On the premises. Take an n-channel transistor of length L, width W and gate capacitance C₀ = cWL, with a gradual channel, drift at constant mobility μ, and no traps, body or series resistance. The mobile charge per area is −cU(x). At the source U = V ≡ V_GS − V_T; at the drain, in saturation, U = 0.

On dimensions. Charge conservation reads ∂U/∂t = μ ∂(U ∂U/∂x)/∂x. Neither W nor c enters, and L, μ and V form one time, τ = L²/(μV).

On the prefactor. With y = 1 − x/L, the steady solution U = V√y gives current I = C₀V/(2τ) and gate charge Q = (2/3)C₀V. Hence g_m = C₀/τ and C_gs = (2/3)C₀. Let h be the short-circuit current gain, and define f_T as the low-frequency limit of f|h|. Then 2πf_T = dI/dQ, giving the intrinsic value

f_T0 = 3μV/(4πL²).

On unity gain. A gate signal proportional to exp(iωt) perturbs U²/2 by w(y), with w″ = sw/√y, s = iωτ and w(0) = 0. Normalised to w′(0) = 1, the solution is w = Σ aₙsⁿy^(1+3n/2), where a₀ = 1 and aₙ = 4aₙ₋₁/[3n(3n + 2)]. Define

D = w(1) = 1 + 4s/15 + s²/45 + …,
N = w′(1) − 1 = 2s/3 + 4s²/45 + 2s³/405 + ….

Channel current follows w′, so the drain and gate currents per unit gate voltage are g_m/D and g_mN/D. Thus 1/|h| = (2ωτ/3)[1 + (ωτ)²/675 + …]. The frequency f₁ where |h| = 1 lies below f_T0 by one part in 300, to leading order.

On overlap. Source and drain overlaps, each of length L_ov, add a total C_ov = rC₀, with r = 2L_ov/L. The drain half also feeds current through:

h = (1 − rsD/2)/(N + rsD),
f_T = f_T0 C_gs/(C_gs + C_ov) = f_T0/(1 + 3L_ov/L).

Long channels give f_T ≈ f_T0(1 − 3L_ov/L); short ones give f_T ≈ [μV/(4πLL_ov)][1 − L/(3L_ov)]. The scaling crosses from L⁻² to L⁻¹ at L = 3L_ov. For large r, |h| = 1 requires (rωτ)²[3/4 + 16/(15r)] ≈ 1, so the two frequencies separate: f₁/f_T ≈ (2/√3)[1 − 2/(45r)].

On small V. Drop the overlap, add diffusion with coefficient μφ, φ = kT/q, and read V as the source value of U. Integrating I = μcW(U + φ)|dU/dx| gives

I = μC₀V(V + 2φ)/(2L²),
Q = C₀V[(2/3)V + φ]/(V + 2φ),
f_T = 3μ(V + 2φ)²/[4πL²(V + 3φ)].

This becomes f_T0(1 + φ/V) for V ≫ φ and [μφ/(πL²)][1 + (2/3)V/φ] for V ≪ φ. The leading asymptotes cross at V = 4φ/3.

On large V or μ. Instead of diffusion, take the drift velocity μE/(1 + μE/v), E = |dU/dx|, reaching v at the drain, where U = P = I/(cWv). Then μE(U − P) = vP integrates to (V − P)² = 2PvL/μ, and Q = C₀[(2/3)V + P/3]. With z = μV/(vL) and b = dP/dV = 1 − 1/√(1 + 2z),

f_T = [v/(2πL)]·3b/(2 + b).

This becomes f_T0(1 − 2z) for z ≪ 1 and [v/(2πL)][1 − √(2/z)/3] for z ≫ 1. The leading asymptotes cross at z = 2/3.

On magnitudes. A model amorphous-silicon transistor obeying these premises has L = 10 µm and μ = 0.5 cm²/(V·s). Assume V = 10 V, L_ov = 2 µm, v = 10⁴ m/s and T = 300 K. Then τ = 200 ns and f_T0 = 1.19 MHz. Overlap gives f_T = 0.746 MHz and f₁ = 0.796 MHz, with the length crossover at 6.0 µm. The voltage crossovers lie at 34.5 mV and 1300 V. Taken separately, diffusion raises f_T by 0.26% and velocity saturation lowers it by 0.99%, so overlap, at 37.5%, is the model's largest correction.

The channel length L is varied in the plot of f_T, at fixed μ = 0.5 cm²/(V·s), V = 10 V and L_ov = 2 µm, with overlap as the only correction. Long channels approach the intrinsic f_T0 ∝ L⁻², while short ones gain only as L⁻¹. The two asymptotes cross at L = 3L_ov = 6.0 µm, where f_T is half of f_T0.

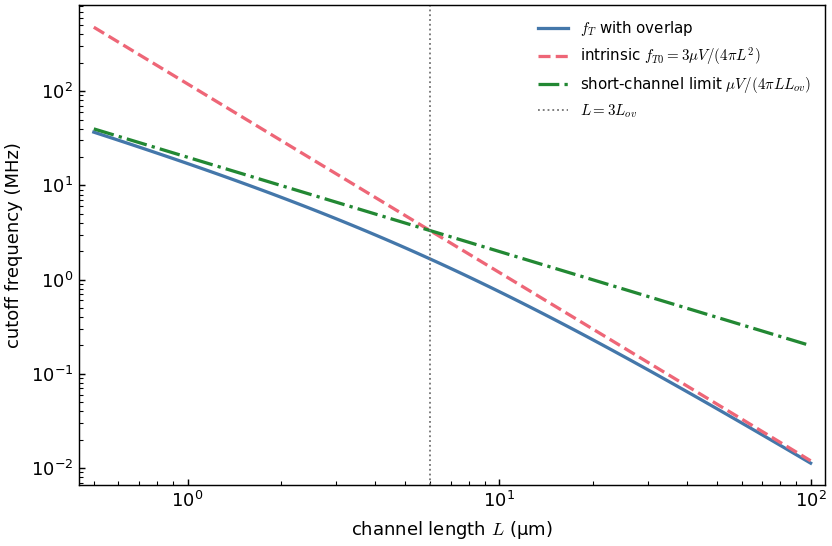

